# Growth from silane with second-order hydrogen desorption: margin comments

**The law under comment.** Silane strikes a silicon surface with flux $F$ (molecules per area and time). The surface has $N_s$ sites per area, and hydrogen occupies a fraction $\theta$ of them. The growth rate $R$ counts silicon atoms added per area and time. In steady state

$$R=\frac{S_0F}{(1+\sigma)^2},\qquad \sigma=\sqrt{\frac{2S_0F}{k_2N_s}} .$$

Here $S_0$ is the probability that a silane molecule striking the hydrogen-free surface reacts, and $k_2$ is defined by the desorption rate $k_2N_s\theta^2$, counted in H$_2$ molecules per area and time. The comments below derive this law, its flux order and its saturation rate.

## 1. At "the surface": the premises

1. Temperature is uniform and constant, so $S_0$, $k_2$ and $N_s$ are constants. Growth renews the sites, so $N_s$ stays the same while the film thickens.
2. Hydrogen atoms are distributed at random over the sites. Two neighbouring sites are then both free with probability $(1-\theta)^2$ and both occupied with probability $\theta^2$.
3. Silane reacts on a pair of free neighbouring sites. Each molecule that reacts leaves its silicon atom in the crystal and its four hydrogen atoms on the surface.
4. Hydrogen leaves as H$_2$, formed from two atoms on neighbouring sites. It has no other exit, is not buried, and does not return from the gas.
5. Decomposition after adsorption is immediate, so fragments such as SiH$_3$ occupy no sites. Comment 3 lifts this premise for the steady state.

## 2. At "$k_2N_s\theta^2$": what the constant contains

Let each site have $z$ neighbours. Counting each pair once gives $zN_s/2$ pairs per area, of which a fraction $\theta^2$ is doubly occupied. If such a pair releases a molecule with frequency $\nu$, the desorption rate is

$$\frac{zN_s}{2}\,\theta^2\,\nu=k_2N_s\theta^2,\qquad k_2=\frac{z\nu}{2}.$$

The pair count is thus inside $k_2$.

A second convention describes desorption without supply by $d\theta/dt=-k\theta^2$. This equation counts atoms, and each molecule removes two, so $k=2k_2$. In that convention $\sigma=\sqrt{4S_0F/(kN_s)}$. A value of $k$ inserted in place of $k_2$ would make the saturation rate of comment 7 too large by a factor of 2.

## 3. At "two free sites": where the other hydrogen atoms go

The first step, SiH$_4$ → SiH$_3$ + H, fills two sites. The SiH$_3$ fragment must still pass three hydrogen atoms to the surface, and this takes further free sites. Why, then, does the rate contain $(1-\theta)^2$ and not a higher power?

Suppose the fragments do not desorb, and let them occupy a fraction $y$ of the sites, one site each. In steady state they are consumed as fast as they are made. The incorporation rate therefore equals the rate of the first step, whatever the number of sites that the later steps need. Those steps affect $R$ through $y$.

The effect of $y$ follows from the site balance. Write $\varphi$ for the free fraction, so that $\varphi+\theta+y=1$. Adsorption runs at $S_0F\varphi^2$. Each silane molecule brings four hydrogen atoms and each H$_2$ removes two, so in steady state

$$4S_0F\varphi^2=2k_2N_s\theta^2\quad\Rightarrow\quad\theta=\sigma\varphi .$$

The site balance becomes $\varphi(1+\sigma)+y=1$, hence

$$\varphi=\frac{1-y}{1+\sigma},\qquad R=\frac{S_0F\,(1-y)^2}{(1+\sigma)^2}.$$

Fragments multiply the growth law by $(1-y)^2$. The condition for dropping them is $y\ll1$; they need not be few compared with the free sites. If a fragment stays for a mean time $t_i$, its steady density is $Rt_i$, so $y=Rt_i/N_s$ and the condition reads $t_i\ll N_s/R$. From here on $y=0$ and $\varphi=1-\theta$.

## 4. At "in steady state": one state, and a stable one

The hydrogen balance, in atoms per area and time, is

$$N_s\frac{d\theta}{dt}=4S_0F(1-\theta)^2-2k_2N_s\theta^2\equiv B(\theta).$$

At $\theta=0$ the right side is $4S_0F>0$; at $\theta=1$ it is $-2k_2N_s<0$. Its derivative,

$$B'(\theta)=-8S_0F(1-\theta)-4k_2N_s\theta ,$$

is negative for $0\le\theta\le1$. So $B$ has exactly one zero in this interval. Below the zero the coverage rises, above it the coverage falls, and the steady state is stable.

## 5. At "solving for $\theta$": the square root and its sign

Setting $B=0$ and dividing by $2k_2N_s(1-\theta)^2$ gives

$$\left(\frac{\theta}{1-\theta}\right)^2=\frac{2S_0F}{k_2N_s}=\sigma^2 .$$

The division is allowed because $\theta=1$ is not a zero of $B$. Both $\theta$ and $1-\theta$ are positive at the steady state, so the positive root applies:

$$\frac{\theta}{1-\theta}=\sigma,\qquad \theta=\frac{\sigma}{1+\sigma},\qquad 1-\theta=\frac{1}{1+\sigma}.$$

The negative root would give $\theta=\sigma/(\sigma-1)$. This exceeds 1 for $\sigma>1$, is negative for $\sigma<1$, and does not exist for $\sigma=1$. It is never a coverage.

Inserting $1-\theta$ into $R=S_0F(1-\theta)^2$ yields the growth law

$$R=\frac{S_0F}{\left[1+\sqrt{2S_0F/(k_2N_s)}\right]^2}.$$

The same rate follows from the exit side. Two H$_2$ molecules leave for each silicon atom added, so

$$R=\tfrac12k_2N_s\theta^2=\frac{k_2N_s}{2}\,\frac{\sigma^2}{(1+\sigma)^2},$$

and $k_2N_s\sigma^2/2=S_0F$ shows that the two expressions agree.

## 6. At "steady": how soon it is reached

Let $\theta$ differ from its steady value by a small $\delta$. To first order $N_s\,d\delta/dt=B'(\theta)\,\delta$, with $B'$ taken at the steady state. Substituting $S_0F=k_2N_s\sigma^2/2$ and the coverages of comment 5,

$$-\frac{B'}{N_s}=\frac{4k_2\sigma^2}{1+\sigma}+\frac{4k_2\sigma}{1+\sigma}=4k_2\sigma .$$

The deviation decays as $e^{-t/\tau}$ with $\tau=1/(4k_2\sigma)$. Since $\sigma\propto\sqrt F$, a fourfold flux halves this time.

## 7. At "saturation": a ceiling approached slowly

Define $R_{\rm sat}=k_2N_s/2$. Taking the reciprocal square root of the growth law separates supply from desorption:

$$\frac1{\sqrt R}=\frac{1+\sigma}{\sqrt{S_0F}}=\frac1{\sqrt{S_0F}}+\frac1{\sqrt{R_{\rm sat}}}.$$

Three consequences can be read off.

- Both terms on the right are positive, so $R$ lies below $S_0F$ and below $R_{\rm sat}$.
- When $S_0F=R_{\rm sat}$, that is $\sigma=1$, the rate is one quarter of either bound.
- At fixed temperature, $1/\sqrt R$ against $1/\sqrt F$ is a straight line with slope $1/\sqrt{S_0}$ and intercept $\sqrt{2/(k_2N_s)}$.

For $F\to0$ the first term dominates and $R/F\to S_0$. For $F\to\infty$ it vanishes and $R\to R_{\rm sat}$. The factor $\tfrac12$ in $R_{\rm sat}$ is stoichiometric: at full coverage $k_2N_s$ molecules of H$_2$ leave per area and time, and each silicon atom accounts for two of them.

The approach to the ceiling follows from

$$\frac{R}{R_{\rm sat}}=\left(1+\frac1\sigma\right)^{-2}=1-\frac2\sigma+O(\sigma^{-2}).$$

The leading shortfall $2/\sigma$ falls as $F^{-1/2}$. Halving it takes four times the flux.

The growth law is compared with the lower of its two bounds, $S_0F$ and $R_{\rm sat}$, over a range of supply $S_0F/R_{\rm sat}=\sigma^2$ at fixed temperature. With all rates divided by $R_{\rm sat}$, the curves are the same for every choice of $S_0$, $k_2$ and $N_s$. On the logarithmic scale the gap is widest where the bounds meet, at $\sigma=1$, and closes only gradually on either side.

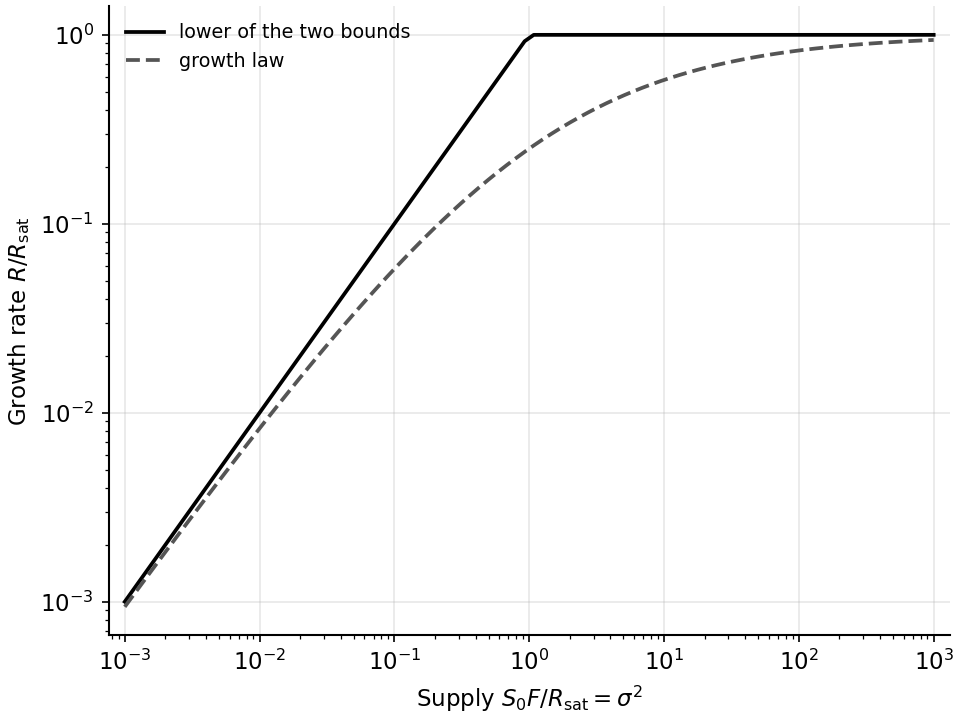

## 8. At "flux order": why it equals the free fraction

The flux order is $n=d\ln R/d\ln F$ at fixed temperature. From $\sigma\propto F^{1/2}$ follows $d\sigma/d\ln F=\sigma/2$. Differentiating $\ln R=\ln(S_0F)-2\ln(1+\sigma)$ then gives

$$n=1-\frac{2}{1+\sigma}\,\frac{\sigma}{2}=\frac1{1+\sigma}=1-\theta .$$

At fixed coverage, adsorption is of first order in $F$. The reduction by $\theta$ arises because more flux means more hydrogen and fewer free pairs. The order is therefore local: it falls from 1 to 0 as the flux rises, and no single power law spans the range.

Combining $n=1-\theta$ with $R/R_{\rm sat}=\theta^2$ gives

$$\frac{R}{R_{\rm sat}}=(1-n)^2 ,$$

so within these premises a flux order fixes the distance from saturation without knowledge of $S_0$, $k_2$ or $N_s$.

## 9. At "flux $F$": from pressure to a number

Take silane as an ideal gas with a Maxwell velocity distribution at temperature $T$, partial pressure $p$ and molecular mass $m$. With number density $p/(k_BT)$, the flux onto a plane is

$$F=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=\frac{p}{\sqrt{2\pi mk_BT}} .$$

**Illustration.** Let the silane pressure be 10 mTorr and let gas and surface both be at 823 K. With $m$ = 32.12 amu the flux is $F$ = 2.16 × 10¹⁸ cm$^{-2}$ s$^{-1}$.

The model surface has the assumed parameters $S_0$ = 0.002, $k_2$ = 0.1 s$^{-1}$ and $N_s$ = 7 × 10¹⁴ cm$^{-2}$. An assumed atomic density of 5 × 10²² cm$^{-3}$ converts $R$ into a thickness rate. The results belong to this model.

| Quantity | Value |
|---|---|
| $S_0F$ | 4.32 × 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| $R_{\rm sat}=k_2N_s/2$ | 3.50 × 10¹³ cm$^{-2}$ s$^{-1}$ |
| $\sigma$ | 11.1 |
| Coverage $\theta$ | 0.917 |
| Flux order $1-\theta$ | 0.0826 |
| $R$ | 2.95 × 10¹³ cm$^{-2}$ s$^{-1}$ |
| $R/R_{\rm sat}$ | 0.842 |
| Relaxation time $\tau$ | 0.225 s |
| Thickness grown in one minute | 0.354 nm |

Doubling the silane pressure at the same temperature multiplies $\sigma$ by $\sqrt2$ and raises the growth rate by 5.02 percent.